\section*{Threshold and onset law of valence-band electron tunnelling}

In an n-channel transistor with a silicon oxynitride gate dielectric and a metal gate, a sufficiently large voltage across the dielectric lifts the silicon valence-band edge above the Fermi level of the gate. Valence electrons can then tunnel into empty gate states. Each one leaves a hole behind, and the holes feed a substrate current. The derivation below gives the threshold voltage of this process and the law by which its current density rises.

\subsection*{Premises and conventions}

Electron energies increase upwards, $q>0$ is the elementary charge, and $z$ points from the silicon towards the gate. The voltage $V_{\mathrm{ox}}$ across the dielectric is positive when the gate side has the higher electrostatic potential. Current densities are given as magnitudes. The premises are:

\begin{enumerate}
\item Source, drain and substrate are grounded. The silicon has one Fermi level $E_{F,s}$, and the tunnel current leaves the occupations undisturbed.
\item The temperature in the occupation functions is zero. The surface valence edge $E_v$ lies below $E_{F,s}$, so the valence band at the surface is full.
\item The valence band is one isotropic parabolic band with spin degeneracy 2 and positive mass $m_v$:
\begin{equation}
E=E_v-\frac{\hbar^2\left(k_\parallel^2+k_z^2\right)}{2m_v}.
\end{equation}
\item Tunnelling conserves the energy $E$ and the wavevector $\mathbf{k}_\parallel$ parallel to the interface.
\item An electron that arrives at the dielectric is transmitted with probability $T_0$ if the gate has a state with the same $E$ and $\mathbf{k}_\parallel$. This $T_0$ is the same for all such electrons and does not depend on $V_{\mathrm{ox}}$.
\item The gate is a free-electron metal with mass $m_g$ and Fermi energy $\mu_g$, measured from the bottom of its band.
\end{enumerate}

The current density $J$ counts valence electrons. Electrons that tunnel from the inversion layer are replaced through source and drain, and are not part of $J$.

\subsection*{Step 1: the threshold}

Let $U_s$ and $U_g$ be the local vacuum energies on the silicon side and on the gate side of the dielectric. With the electron affinity $\chi$ and the band gap $E_g$ of silicon, the surface valence edge is
\begin{equation}
E_v=U_s-\chi-E_g .
\end{equation}
With the work function $W$ of the gate metal, the gate Fermi level is
\begin{equation}
E_{F,g}=U_g-W .
\end{equation}
The two vacuum energies differ by the drop across the dielectric and by the sum $\delta$ of the energy steps due to interface dipoles:
\begin{equation}
U_s-U_g=qV_{\mathrm{ox}}+\delta .
\end{equation}
The sign of $\delta$ is positive when the dipoles lower the gate side. Subtracting the two levels and defining the effective work function $W_{\mathrm{eff}}=W+\delta$ gives the excess energy
\begin{equation}
D\equiv E_v-E_{F,g}=qV_{\mathrm{ox}}-\left(\chi+E_g-W_{\mathrm{eff}}\right).
\end{equation}

At zero temperature the gate states above $E_{F,g}$ are empty and those below it are full. The valence band offers electrons at energies up to $E_v$. An electron can therefore find an empty gate state at its own energy if the window $E_{F,g}<E<E_v$ exists, which means $D>0$:
\begin{equation}
qV_{\mathrm{ox}}>\chi+E_g-W_{\mathrm{eff}}\equiv qV_{\mathrm{th}} .
\end{equation}
For $D\le 0$ every gate state that a valence electron could enter is full, and $J=0$.

\subsection*{Step 2: the same threshold in terms of gate voltage}

Let the bulk Fermi level lie $\phi_p$ above the bulk valence edge, and let the bands bend down by $q\psi_s$ at the surface. Then
\begin{equation}
E_v=E_{F,s}-\phi_p-q\psi_s .
\end{equation}
A gate voltage $V_G$ places the gate Fermi level at $E_{F,g}=E_{F,s}-qV_G$. Subtraction gives
\begin{equation}
D=qV_G-\phi_p-q\psi_s .
\end{equation}
Equating the two expressions for $D$ yields the voltage balance of the stack,
\begin{equation}
V_G=V_{\mathrm{ox}}+\psi_s+\frac{W_{\mathrm{eff}}-\chi-E_g+\phi_p}{q},
\end{equation}
whose last term is the flat-band voltage, since it is the value of $V_G$ at $V_{\mathrm{ox}}=\psi_s=0$.

\subsection*{Step 3: counting the electrons that arrive}

Per unit volume, $2\,d^3k/(2\pi)^3$ states lie in the element $d^3k$. Their velocity towards the gate is
\begin{equation}
v_z=\frac{1}{\hbar}\frac{\partial E}{\partial k_z}=-\frac{\hbar k_z}{m_v},
\end{equation}
so the electrons that approach the dielectric have $k_z<0$. The net current contains the factor $f_s-f_g$, the difference of the occupations in silicon and gate, because transfers in both directions have the same transmission. In the window $E_{F,g}<E<E_v$ this factor is $1-0=1$. Below the window both sides are full and it is $1-1=0$. Hence
\begin{equation}
J=\frac{2qT_0}{(2\pi)^3}\int d^2k_\parallel\int_{k_z<0} v_z\,dk_z ,
\end{equation}
with the integration restricted to energies in the window.

At fixed $\mathbf{k}_\parallel$, the definition of $v_z$ gives $v_z\,dk_z=dE/\hbar$. The velocity thus cancels against the one-dimensional density of states. Now measure energy downwards from the valence edge, $\varepsilon=E_v-E$, so that the window is $0<\varepsilon<D$. Exchanging the order of integration gives
\begin{equation}
J=\frac{2qT_0}{(2\pi)^3\hbar}\int_0^D A(\varepsilon)\,d\varepsilon ,
\end{equation}
where $A(\varepsilon)$ is the area in the $\mathbf{k}_\parallel$ plane that is available at depth $\varepsilon$.

\subsection*{Step 4: the transverse area}

A real $k_z$ requires $\hbar^2k_\parallel^2/(2m_v)\le\varepsilon$. The allowed wavevectors fill a disc of squared radius $2m_v\varepsilon/\hbar^2$, so
\begin{equation}
A(\varepsilon)=\frac{2\pi m_v\varepsilon}{\hbar^2}.
\end{equation}
The area vanishes at the band edge and grows linearly below it.

This area may be used in full if the gate has a matching state for each point of the disc. At depth $\varepsilon$ the electron energy lies $\mu_g+D-\varepsilon$ above the bottom of the gate band. The transverse kinetic energy in the gate must not exceed this value. At the rim of the disc the transverse kinetic energy in the gate is $(m_v/m_g)\varepsilon$, which gives the requirement
\begin{equation}
\frac{m_v}{m_g}\,\varepsilon\le\mu_g+D-\varepsilon .
\end{equation}
The left side rises with $\varepsilon$ and the right side falls, so the requirement is strictest at $\varepsilon=D$:
\begin{equation}
\mu_g\ge\frac{m_v}{m_g}\,D .
\end{equation}
This is the precise meaning of a large gate Fermi energy in this model.

\subsection*{Step 5: the onset law}

Inserting $A(\varepsilon)$ gives
\begin{equation}
J=\frac{qm_vT_0}{2\pi^2\hbar^3}\int_0^D\varepsilon\,d\varepsilon ,
\end{equation}
and therefore
\begin{equation}
\boxed{\,J=\frac{q\,m_v\,T_0}{4\pi^2\hbar^3}\,D^2\quad(D>0),\qquad J=0\quad(D\le 0)\,}
\end{equation}

One power of $D$ comes from the width of the energy window, the other from the mean transverse area within it.

A second count confirms the prefactor. The contributing states fill half a sphere of radius $k_D=\sqrt{2m_vD}/\hbar$. With $\theta$ the angle between the velocity and $z$,
\begin{equation}
J=\frac{2qT_0}{(2\pi)^3}\int_0^{k_D}\!\!\int_0^{\pi/2}\frac{\hbar k\cos\theta}{m_v}\,2\pi k^2\sin\theta\,d\theta\,dk
=\frac{qT_0\hbar k_D^4}{16\pi^2m_v}.
\end{equation}
Substituting $k_D^4=4m_v^2D^2/\hbar^4$ reproduces the boxed law.

\subsection*{Step 6: reading the threshold from two currents}

Since $D=q(V_{\mathrm{ox}}-V_{\mathrm{th}})$, the slope of the current density above threshold is
\begin{equation}
\frac{dJ}{dV_{\mathrm{ox}}}=\frac{q^2m_vT_0}{2\pi^2\hbar^3}\,D .
\end{equation}
It starts from zero, so the current sets in without a step or a kink. The square root $\sqrt{J}$ is a straight line in $V_{\mathrm{ox}}$ that meets zero at $V_{\mathrm{th}}$. Two current densities $J_1$ and $J_2$, taken at different voltages $V_1$ and $V_2$ above threshold, determine this intercept. With $r=\sqrt{J_2/J_1}=(V_2-V_{\mathrm{th}})/(V_1-V_{\mathrm{th}})$,
\begin{equation}
V_{\mathrm{th}}=\frac{rV_1-V_2}{r-1}.
\end{equation}
The unknown product $m_vT_0$ cancels.

\subsection*{Step 7: from tunnelling to substrate current}

Each transmitted electron leaves one hole in the valence band at the surface. The valence edge rises by $q\psi_s$ from the surface to the bulk, so the field in the depletion layer drives the hole into the substrate. Assume that no hole recombines on its way and that no other process supplies substrate current. Charge conservation then gives, for a uniform gate of area $S$,
\begin{equation}
I_B=JS .
\end{equation}

\subsection*{Numerical illustration}

Consider a model n-channel transistor with a silicon oxynitride dielectric and $V_{\mathrm{ox}}=$ 1.2~V. The gap of silicon is 1.12~eV at 300~K (compiled value, Wing 2021); it is kept fixed while the occupations remain those of zero temperature. The other parameters are assumed:

\begin{itemize}
\item affinity $\chi=$ 4.0~eV and effective work function $W_{\mathrm{eff}}=$ 4.2~eV;
\item valence mass $m_v=$ 0.5 $m_e$, gate mass $m_g=m_e$ and gate Fermi energy $\mu_g=$ 5~eV, where $m_e$ is the free-electron mass;
\item transmission $T_0=e^{-a}$ with $a=$ 20;
\item bulk Fermi level $\phi_p=$ 0.1~eV above the valence edge and surface potential $\psi_s=$ 1.2~V.
\end{itemize}

The sum $\phi_p+q\psi_s=$ 1.30~eV is positive, so the surface valence band is full. It also exceeds $E_g$, so the Fermi level lies above the surface conduction edge and the channel is inverted.

The threshold and the excess energy are
\begin{equation}
V_{\mathrm{th}}=\frac{\chi+E_g-W_{\mathrm{eff}}}{q},\qquad D=q\left(V_{\mathrm{ox}}-V_{\mathrm{th}}\right),
\end{equation}
which gives $V_{\mathrm{th}}=$ 0.920~V and $D=$ 0.280~eV. The corresponding gate voltage is 1.58~V. The gate condition requires $\mu_g$ to be at least 0.140~eV, and the assumed value satisfies it.

The onset law then gives a current density of 0.654~A/cm$^2$. For a gate of 10~\textmu m by 10~\textmu m, the substrate current of this model transistor is 654~nA.

Step 5 gives the onset law, plotted here as the current density $J$ against $V_{\mathrm{ox}}$, with $m_v=$ 0.5 $m_e$, $a=$ 20 and $V_{\mathrm{th}}=$ 0.920~V held fixed. The current density is zero up to the threshold and then rises as the square of the excess voltage, without a step or a kink.

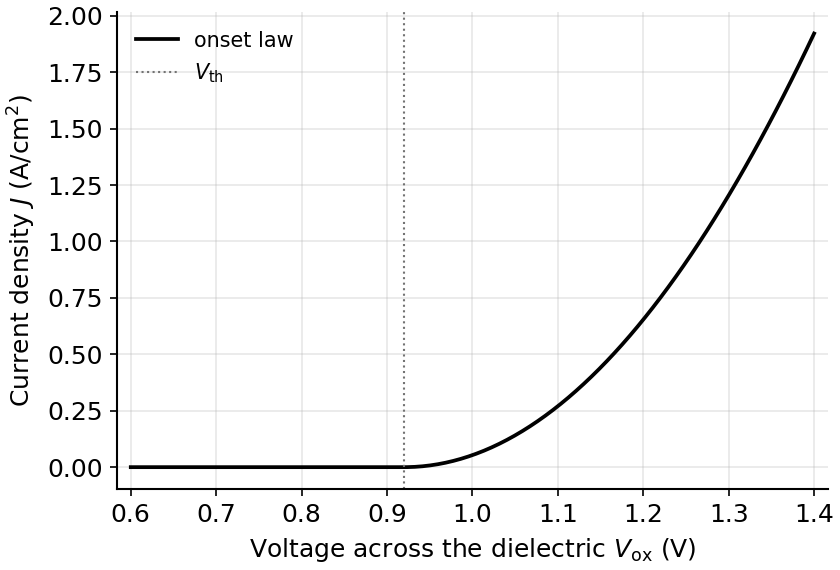

